# McConnell relation from σ–π exchange: limits and scaling

An unpaired π electron has a node in the molecular plane, so it puts no spin density on a proton in that plane. Through exchange it polarises the C–H σ bond, and the bond carries spin to the proton. This page derives the resulting McConnell relation $a_H=Q\rho_C$ in unrestricted Hartree–Fock (UHF) theory, follows it through the small and large regimes of each parameter, and evaluates it for a model of the α and β positions of the naphthalene anion.

## Model and conventions

The fragment has three real orthonormal orbitals: the carbon $2p_z$ orbital $\phi$, the carbon hybrid $h$ that points at the proton, and the hydrogen $1s$ orbital $s$. Spins are written ↑ and ↓, and α and β label ring positions. The premises are:

1. The π system is frozen. The orbital $\phi$ has spin population $\rho\equiv\rho_C=n_{\phi\uparrow}-n_{\phi\downarrow}$, with $|\rho|\le1$. Exchange of the bond with other π orbitals is left out.
2. The bond holds one ↑ and one ↓ electron in the span of $h$ and $s$, with hopping integral $-t$ and $t>0$.
3. Differential overlap of $h$ and $s$ is zero, and $h$ vanishes at the proton. The repulsions that remain are $U_h$ and $U_s$ on the sites and $\gamma$ between them. We write $U=(U_h+U_s)/2$ and $u=U-\gamma\ge0$.
4. The exchange operator $\hat K$ of $\phi$ is diagonal, with elements $K_h=(\phi h|h\phi)$ and $K_s=(\phi s|s\phi)$ in chemists' notation. The one-centre integral is taken to be the larger, so $\delta=K_h-K_s>0$.

An ↑ electron in the bond feels $-n_{\phi\uparrow}\hat K$ and a ↓ electron feels $-n_{\phi\downarrow}\hat K$. We absorb the spin average, together with the π Coulomb field, into the site energies $\varepsilon_h$ and $\varepsilon_s$. What remains is $-\rho\hat K/2$ for ↑ and $+\rho\hat K/2$ for ↓.

The Fermi contact interaction is written $g_e\mu_B a_H\,\mathbf S\cdot\mathbf I$ with dimensionless spins and $g_e>0$, so $a_H$ is a magnetic field. Let $D=n_\uparrow-n_\downarrow$ be the spin density and $m$ the spin population of $s$. At the proton $D(\mathbf R_H)=m|s(0)|^2$, and in SI units

$$a_H=\tfrac23\mu_0g_N\mu_N D(\mathbf R_H)=a_{1s}\,m,\qquad a_{1s}=\tfrac23\mu_0g_N\mu_N\frac{\zeta^3}{\pi a_0^3},\tag{1}$$

for $s\propto e^{-\zeta r/a_0}$. All parameter values are assumed, so every number on this page belongs to the model.

| Assumed parameter | Value |
|---|---|
| Hopping $t$ | 6 eV |
| Mean on-site repulsion $U$ | 14 eV |
| Intersite repulsion $\gamma$ | 10 eV |
| Exchange integral $K_h$ | 1.0 eV |
| Exchange integral $K_s$ | 0.2 eV |
| Orbital exponent $\zeta$ | 1 |
| Nuclear $g$ factor $g_N$ | 5.6 |

These give $u$ = 4 eV, $\delta$ = 0.800 eV and $a_{1s}$ = 50.9 mT.

## The UHF energy

Each spin $\tau$ has its own bond orbital,

$$\sigma_\tau=\sqrt{\frac{1+z_\tau}{2}}\;h+\sqrt{\frac{1-z_\tau}{2}}\;s,\qquad z_\uparrow=p-m,\quad z_\downarrow=p+m.$$

The electron populations are then $1+p$ on $h$ and $1-p$ on $s$, and the spin populations are $-m$ on $h$ and $+m$ on $s$.

Hopping contributes $-t\sqrt{1-z_\tau^2}$ for each electron. The two electrons share a site with probability $(1+z_\uparrow z_\downarrow)/2$, so their repulsion is $uz_\uparrow z_\downarrow/2+(U_h-U_s)p/2$ plus a constant. Exchange with $\phi$ contributes $-\tfrac12\rho(-mK_h+mK_s)$. Up to a constant the sum is

$$E=-t\left[\sqrt{1-(p-m)^2}+\sqrt{1-(p+m)^2}\right]+\frac u2(p^2-m^2)-Vp+\frac{\rho\delta}{2}m,\tag{2}$$

where $V=\varepsilon_s-\varepsilon_h+(U_s-U_h)/2$ is the bias that makes the bond polar.

## Dimensional analysis and symmetry

Equation (2) contains four energies: $t$, $u$, $\rho\delta$ and $V$. A common factor does not move the minimum, so $m$ depends on three ratios:

$$g=\frac{u}{2t},\qquad b=\frac{\rho\delta}{4t},\qquad \eta=\frac{V}{2t},\qquad a_H=a_{1s}\,m(g,b,\eta).$$

They measure repulsion, exchange field and polarity. The length $a_0/\zeta$ enters through the prefactor, which scales as $\zeta^3$ at fixed energies. The assumed parameters give $g$ = 0.333.

Three properties follow before any equation is solved.

- **Sign.** At fixed $p$, $E(m)-E(-m)=\rho\delta m$. The lowest state therefore has $m$ opposite in sign to $\rho$: exchange draws the majority spin towards carbon and leaves the other spin on hydrogen.
- **Uniqueness.** In the variables $z_\uparrow,z_\downarrow$ the Hessian has diagonal elements $t(1-z_\tau^2)^{-3/2}\ge t$ and off-diagonal elements $u/2$. For $g<1$ it is positive definite, so the minimum is unique and depends smoothly on the parameters.
- **Parity.** The energy is unchanged by $(m,b)\to(-m,-b)$ and by $(p,\eta)\to(-p,-\eta)$. For $g<1$, $m$ is thus odd in $b$ and even in $\eta$. At fixed polarity, $a_H$ has no constant term and no term in $\rho^2$.

## The linear regime

We set $\eta=0$ until the section on polarity. At fixed $m$ the energy is then even and convex in $p$, so $p=0$. The condition $\partial E/\partial m=0$ becomes

$$\frac{m}{\sqrt{1-m^2}}-gm=-b.\tag{3}$$

For $g<1$ and small $b$ the solution is $m=-b/(1-g)$. Restoring units gives the McConnell relation:

$$D(\mathbf R_H)=-\rho_C\,|s(0)|^2\,\frac{K_h-K_s}{2\Delta},\qquad \Delta=2t-u,\tag{4}$$

$$a_H=Q\rho_C,\qquad Q=-a_{1s}\frac{\delta}{2\Delta}<0.\tag{5}$$

The model has $\Delta$ = 8 eV and $Q$ = −2.54 mT. Logarithmic differentiation gives the sensitivity to each parameter:

$$d\ln|Q|=3\,d\ln\zeta+d\ln\delta-\frac{1}{1-g}\,d\ln t+\frac{g}{1-g}\,d\ln u.$$

The coefficients of $d\ln t$ and $d\ln u$ are −1.50 and 0.500 here, and both diverge as $g\to1$.

## The denominator and the effect of overlap

A second route to (4) identifies $\Delta$ and does not need zero overlap. Let $\sigma$ and $\sigma^*$, with indices 1 and 2, be the restricted bonding and antibonding orbitals at $\rho=0$. Rotate the two spins in opposite senses, $\sigma_{\uparrow,\downarrow}=\sigma\cos\lambda\pm\sigma^*\sin\lambda$. With one-electron integrals $H_{ii}$, Coulomb integrals $J_{ij}$ and exchange integral $K_{12}$, the spin-free energy is

$$2H_{11}\cos^2\lambda+2H_{22}\sin^2\lambda+J_{11}\cos^4\lambda+J_{22}\sin^4\lambda+(2J_{12}-4K_{12})\sin^2\lambda\cos^2\lambda.$$

Its quadratic term is $2\Delta\lambda^2$. In terms of the orbital energies $\varepsilon_1=H_{11}+J_{11}$ and $\varepsilon_2=H_{22}+2J_{12}-K_{12}$,

$$\Delta=\varepsilon_2-\varepsilon_1-J_{12}-K_{12}.\tag{6}$$

At zero overlap $H_{22}-H_{11}=2t$, $J_{11}=J_{12}=(U+\gamma)/2$ and $K_{12}=u/2$. The orbital gap is then $2t+\gamma$, and (6) returns $\Delta=2t-u$. The polarisation denominator is therefore smaller than the orbital gap by $U$. Putting the gap of 22 eV in its place would multiply $Q$ by 0.364.

The π exchange adds $-2\rho\lambda\langle\sigma^*|\hat K|\sigma\rangle$, so the minimum lies at $\lambda=\rho\langle\sigma^*|\hat K|\sigma\rangle/(2\Delta)$, and the spin density is $D=4\lambda\sigma\sigma^*$ to first order.

Now allow an overlap $S=\langle h|s\rangle$ and a nonzero $h(\mathbf R_H)$, and take the restricted orbitals to keep equal weights, $(h\pm s)/\sqrt{2(1\pm S)}$. An off-diagonal element of $\hat K$ cancels between the two cross terms, which leaves $\langle\sigma^*|\hat K|\sigma\rangle=\delta/(2\sqrt{1-S^2})$. Hence

$$D(\mathbf R_H)=-\frac{\rho\delta}{2\Delta}\,\frac{|s(0)|^2-|h(\mathbf R_H)|^2}{1-S^2},\tag{7}$$

with $\Delta$ evaluated from (6) in these orbitals. At fixed $\delta$, $\Delta$ and amplitudes, overlap multiplies the result by $1+S^2+\dots$ and doubles it at $S=1/\sqrt2$. For $\Delta>0$, $Q$ stays negative as long as $|h(\mathbf R_H)|<|s(0)|$. The remaining sections return to zero overlap.

## Weak and strong exchange field

**Small $b$.** Expanding (3) gives

$$(1-g)m+\tfrac12m^3+\tfrac38m^5+\dots=-b.\tag{8}$$

For $g<1$, inserting the linear solution in the cubic term yields

$$m=-\frac{b}{1-g}\left[1-\frac{b^2}{2(1-g)^3}+O(b^4)\right].\tag{9}$$

The first correction lowers $|a_H|$ and is of relative order $\rho^2$.

**Large $b$.** Put $y=|m|/\sqrt{1-m^2}$, so that $|m|=y/\sqrt{1+y^2}$. Equation (3) reads $y=|b|+g|m|$, which approaches $|b|+g$. Therefore

$$|m|\simeq1-\frac{1}{2(|b|+g)^2}.$$

The bond separates into one spin on each atom, and $|a_H|$ saturates at $a_{1s}$.

**Crossover.** We place the crossover where the correction in (9) equals the leading term:

$$b_*=\sqrt2\,(1-g)^{3/2}.\tag{10}$$

In the model $b_*$ = 0.770, which would need $\rho$ = 23.1. Since $|\rho|\le1$, every allowed population lies on the linear side. At $\rho=1$ the correction in (9) is 0.19 %.

## Weak and strong repulsion

**Small $g$.** Equation (5) gives $Q=-a_{1s}(\delta/4t)(1+g+g^2+\dots)$. Repulsion enhances the response, because each spin moves away from the site on which the other accumulates.

**The point $g=1$.** Here $\Delta$ vanishes, and beyond it the restricted solution is unstable even at $\rho=0$. This is the Coulson–Fischer point of the bond. Equation (8) reduces to $m^3(1+\tfrac34m^2+\dots)=-2b$, so

$$m=-\operatorname{sgn}(b)\,|2b|^{1/3}\left[1-\tfrac14|2b|^{2/3}+\dots\right].\tag{11}$$

The coupling grows as the cube root of $\rho$, and no constant $Q$ exists.

**The window around $g=1$.** Keep the first two terms of (8) and substitute $m=|1-g|^{1/2}x$. On either side of $g=1$, the equation for $x$ depends on the single combination $b/|1-g|^{3/2}$. The cube-root law holds when this combination is large and $|b|\ll1$. Inverting (10) gives the half-width of that window:

$$|1-g|_*=(b^2/2)^{1/3}.\tag{12}$$

**Large $g$.** For $g>1$ and $b=0$, equation (3) has the two minima $\pm m_0$ with $m_0=\sqrt{1-g^{-2}}$. A weak field selects the one opposite to $\rho$. The slope of the left side of (3) is $g^3-g$ there, so

$$m=-\operatorname{sgn}(b)\sqrt{1-g^{-2}}-\frac{b}{g(g^2-1)}+\dots\tag{13}$$

The UHF coupling jumps at $\rho=0$. For $g\gg1$ its magnitude at weak field tends to $a_{1s}[1-1/(2g^2)]$, whatever the size of $\rho$.

## Comparison with full configuration interaction

To separate the effect of the single determinant from that of the Hamiltonian, we solve the same two-electron bond, in the same frozen π field, by full configuration interaction (CI).

Measured from the covalent configurations, the covalent singlet and the triplet have energy zero. The symmetric ionic singlet has energy $u$ and couples to the covalent singlet through $-2t$. With $r=\sqrt{g^2+4}$, the lower singlet lies $\Delta_T=t(r-g)$ below the triplet and has covalent weight $w=(r+g)/(2r)$.

The exchange term equals $\pm\rho\delta/2$ on the two covalent determinants and zero on the ionic ones. It therefore couples the covalent singlet to the triplet with matrix element $\rho\delta/2$, and the second-order energy is $-w(\rho\delta/2)^2/\Delta_T$. By the Hellmann–Feynman theorem, the derivative with respect to $\rho\delta/2$ is $m$. For $|\rho\delta|\ll\Delta_T$ this reproduces (4) and (5), with $\Delta$ replaced by

$$\Delta_{\rm CI}=\frac{\Delta_T}{2w}=\frac t4\,r\,(r-g)^2.\tag{14}$$

Its two limits are

$$\frac{\Delta_{\rm CI}}{2t}=1-g+\tfrac58g^2+\dots\quad(g\ll1),\qquad \frac{\Delta_{\rm CI}}{2t}=\frac{1}{2g}\left(1-g^{-4}+\dots\right)\quad(g\gg1).$$

UHF, with $\Delta/2t=1-g$, agrees with full CI through first order in $g$. The ratio $Q_{\rm UHF}/Q_{\rm CI}$ is 1.09 at the model's $g$, where $Q_{\rm CI}$ = −2.33 mT, and $Q_{\rm UHF}$ is twice $Q_{\rm CI}$ at $g$ = 0.742.

Because $\Delta_{\rm CI}$ is positive for every finite $g$, the full CI response is linear at small $\rho$, with negative $Q$. The cube root in (11) and the jump in (13) are thus products of the single determinant. At large $g$ the gap $\Delta_T$ tends to $2t/g$, so the linear range of full CI narrows to $|b|\ll1/g$.

## Weak and strong polarity

Take $g<1$ and work to first order in $b$. At $b=0$ the minimum of (2) has $m=0$, and the charge transfer $p$ solves

$$\frac{p}{\sqrt{1-p^2}}+gp=\eta.\tag{15}$$

The mixed derivative $\partial^2E/\partial p\,\partial m$ vanishes at $m=0$, so $p$ does not change to first order in $b$. Equation (5) then holds with the curvature $\partial^2E/\partial m^2$ as its denominator:

$$\Delta(p)=2t\left[(1-p^2)^{-3/2}-g\right].\tag{16}$$

Polarity of either sign raises $\Delta$ and lowers $|Q|$.

**Small $\eta$.** Equation (15) gives $p\simeq\eta/(1+g)$, and $(1-p^2)^{-3/2}\simeq1+\tfrac32p^2$. Hence

$$\frac{Q(\eta)}{Q(0)}=1-C\eta^2+O(\eta^4),\qquad C=\frac{3}{2(1-g)(1+g)^2}.\tag{17}$$

The model has $C$ = 1.27. The absence of a linear term makes $Q$ stationary against a small bias of a nonpolar bond.

**Large $\eta$.** Now $|p|\to1$ and $|p|/\sqrt{1-p^2}\simeq|\eta|-g$, so

$$\Delta\simeq2t\,|\eta|^3\left(1-\frac{3g}{|\eta|}\right).$$

Both electrons occupy one orbital, and $|Q|$ falls as $|\eta|^{-3}$.

**Crossover.** By (16), $|Q|$ is halved at $p^2=1-(2-g)^{-2/3}$. In the model this is $|p|$ = 0.537, reached at $|\eta|$ = 0.816 or $|V|$ = 9.79 eV.

## The naphthalene anion

### Spin populations

We describe the π system by a Hückel model with equal site energies and equal nearest-neighbour hopping $-t_\pi$, where $t_\pi>0$. Orbitals that are odd under the mirror plane containing the central C–C bond and perpendicular to the rings vanish on the two central carbons. Each side then acts as a four-atom chain α–β–β–α, with amplitudes $\sin(jk\pi/5)$ on atoms $j=1,\dots,4$ and energies $-2t_\pi\cos(k\pi/5)$.

Diagonalising the ten-site matrix puts the level $k=3$ sixth from the bottom, so it holds the eleventh π electron. Normalising over both chains gives $\rho_j=\tfrac15\sin^2(3j\pi/5)$, that is,

$$\rho_\alpha=\frac{5+\sqrt5}{40},\qquad\rho_\beta=\frac{5-\sqrt5}{40},\qquad\frac{\rho_\alpha}{\rho_\beta}=\frac{3+\sqrt5}{2}.$$

The eight C–H bonds are taken to be independent and mutually orthogonal, with the same $t$, $u$, $\delta$ and $\zeta$. For nonpolar bonds the results are:

| Quantity | α | β |
|---|---|---|
| π spin population $\rho$ | 0.181 | 0.0691 |
| Exchange field $b$ | 0.00603 | 0.00230 |
| Hydrogen spin population $m$ | −0.00905 | −0.00345 |
| $a_H$ from (5), mT | −0.460 | −0.176 |
| Relative correction in (9) | 6.1 × 10⁻⁵ | 9.0 × 10⁻⁶ |
| Half-width (12) | 0.026 | 0.014 |

The distance $1-g$ = 0.667 exceeds both half-widths more than tenfold, so both positions lie in the linear regime.

In each bond $\langle\sigma_\uparrow|\sigma_\downarrow\rangle^2=1-m^2$. With the paired π orbitals restricted, the determinant has $\langle\hat S^2\rangle=\tfrac34+\sum_j m_j^2$, summed over the bonds. Since $\sum_j\rho_j^2=3/20$, the excess is $\tfrac3{20}(\delta/2\Delta)^2$ = 3.75 × 10⁻⁴. The couplings are of first order in $\delta/\Delta$, and the spin contamination is of second order.

### The coupling ratio across the regimes

The ratio $a_\alpha/a_\beta$ is independent of $a_{1s}$ and distinguishes the three UHF regimes. As $\delta\to0$ it tends to $\rho_\alpha/\rho_\beta$ = 2.618 for $g<1$, to $(\rho_\alpha/\rho_\beta)^{1/3}$ = 1.378 at $g=1$, and to 1 for $g>1$.

The next table varies $u$ at fixed $t$ and $\delta$. The UHF columns solve (3) numerically, and the last column is the first-order full CI result from (14).

| $g$ | UHF $a_\alpha$, mT | UHF $a_\beta$, mT | UHF ratio | CI $a_\alpha$, mT |
|---|---|---|---|---|
| 0 | −0.307 | −0.117 | 2.618 | −0.307 |
| 0.333 | −0.460 | −0.176 | 2.618 | −0.422 |
| 0.9 | −3.02 | −1.17 | 2.580 | −0.669 |
| 1 | −11.5 | −8.41 | 1.370 | −0.719 |
| 1.5 | −38.1 | −38.0 | 1.003 | −0.982 |

The first-order CI ratio equals $\rho_\alpha/\rho_\beta$ in every row.

UHF and first-order full CI are compared in the figure, which shows $|a_\alpha|$ and $|a_\beta|$ against $g$ for nonpolar bonds at fixed $t$ = 6 eV and $\delta$ = 0.800 eV. The two methods agree at small $g$, but the UHF couplings rise steeply near $g=1$ and then merge on their way to $a_{1s}$. The CI couplings pass smoothly through this point and keep the ratio 2.618, which appears as a constant spacing on the logarithmic axis.

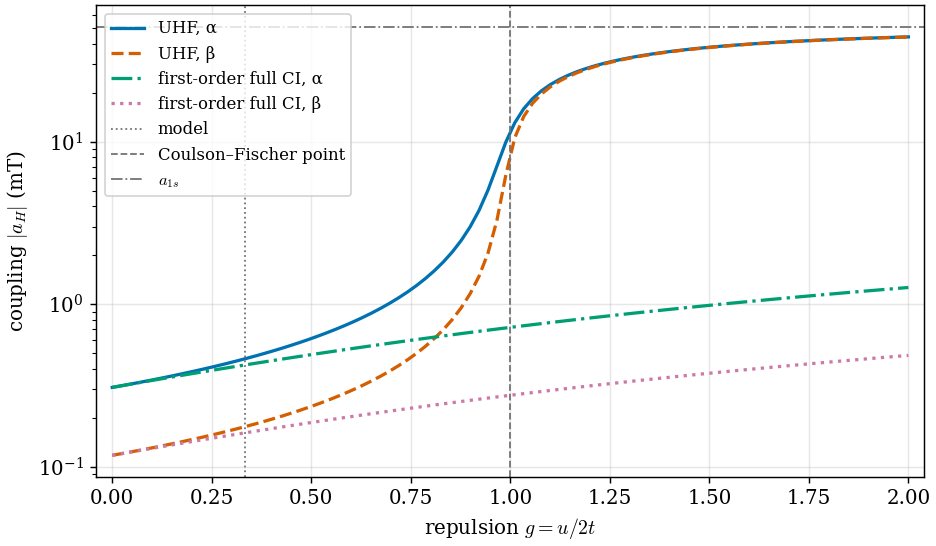

### Transferability of Q between the positions

By the pairing theorem for alternant Hückel systems, the neutral molecule has one π electron on each carbon. The excess π population of the anion at site $j$ is therefore $\rho_j$. We let it shift the bias linearly, $V_j=V_n-\kappa\rho_j$, with assumed values $V_n$ = 2 eV and $\kappa$ = 3 eV.

Equations (15) and (16) then give $Q_\alpha$ = −2.498 mT and $Q_\beta$ = −2.475 mT. The couplings become $a_\alpha$ = −0.452 mT and $a_\beta$ = −0.171 mT, with ratio 2.643. To leading order, (17) gives

$$\frac{Q_\alpha}{Q_\beta}-1\simeq C\,\frac{\kappa(\rho_\alpha-\rho_\beta)\left[2V_n-\kappa(\rho_\alpha+\rho_\beta)\right]}{4t^2}.\tag{18}$$

This is 0.96 %, against 0.95 % from (15) and (16). The difference between the sites is of first order in $\kappa$ when the neutral bond is polar, and of second order when $V_n=0$.

The cubic term of (9) changes the coupling ratio by a relative amount −5.2 × 10⁻⁵, more than a hundred times smaller in magnitude than the polarity term. With common $t$, $u$, $\delta$ and $\zeta$, one value of $Q$ thus describes both positions of the model to within 0.96 %, although their spin populations differ by a factor of 2.62.